# Why unequal springs cannot lift a doublet

Silicon carbide of the 4H type repeats after four silicon-carbon bilayers. Treat each bilayer as a rigid mass sliding sideways, with springs to its neighbours, and hold the zone-edge mode at its measured 266 cm⁻¹. Halfway to the edge there are two modes, and the grey lines show where the measured pair lies.

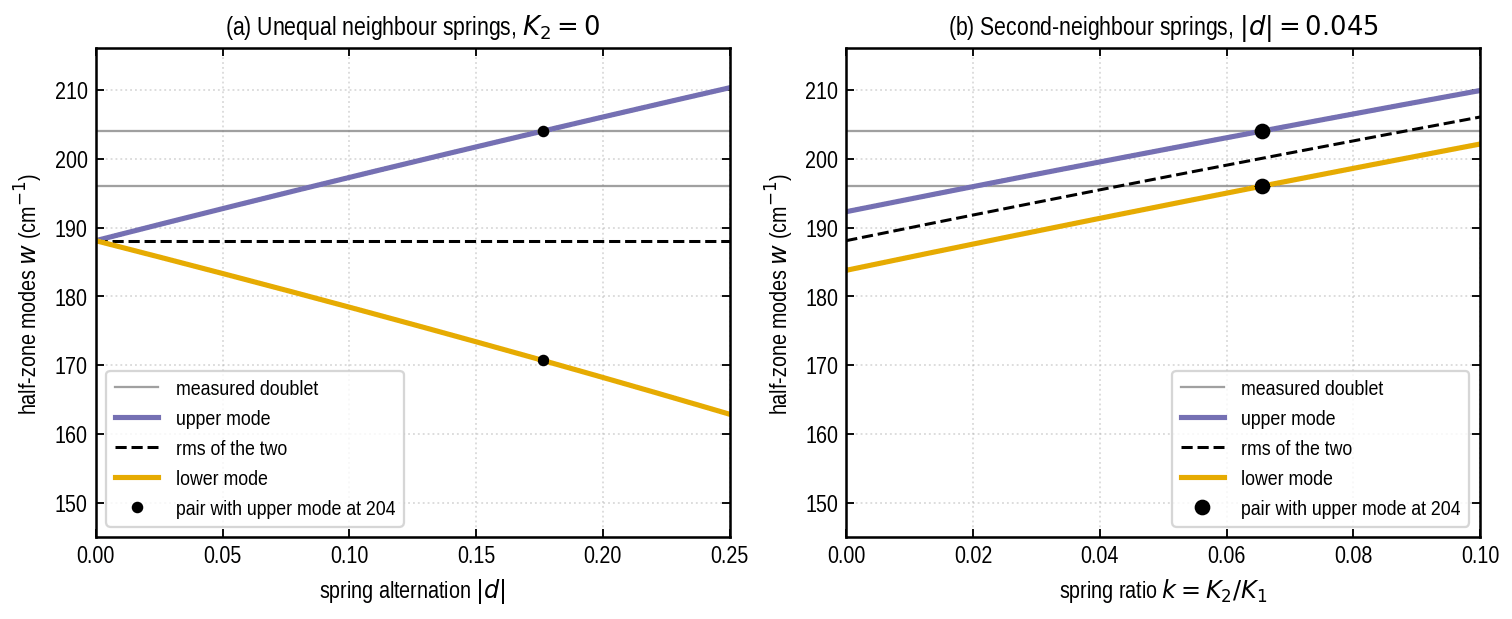

Start on the left. Here the neighbour springs alternate between $K_1(1+d)$ and $K_1(1-d)$. Follow the blue curve to its black dot, where the upper mode is right. Now go straight down to the other dot and read its height. The gap between the dots is about four times the measured 8 cm⁻¹.

Why does the yellow curve fall as the blue one climbs? In a half-zone mode, bilayers move in pairs: two one way, the next two the other way. Only the bonds between pairs are stretched. One mode stretches only the stiff bonds, the other only the soft ones. What one squared frequency gains, the other loses, so the dashed root-mean-square stays flat. Alternation splits the pair but cannot raise it as a whole.

To raise both, we need a force that both modes feel and the edge mode doesn't. Think of a spring $K_2$ between bilayers two places apart. At the zone edge those two move in step, so the spring is never stretched. In both half-zone modes they move oppositely, and it pulls back equally hard in each.

That's the climbing dashed line on the right. It starts at 188 and passes midway between the large dots at about 200, so

$$\frac{K_2}{K_1}\approx\frac{200^2-188^2}{266^2}\approx 0.066.$$

Drop from the dots to the axis to check it.

Both dots sit on grey lines because we fitted two parameters to two frequencies. Couplings between like atoms in adjacent, flexible bilayers could provide the same lift, so $K_2$ is an effective spring, not a measured bond.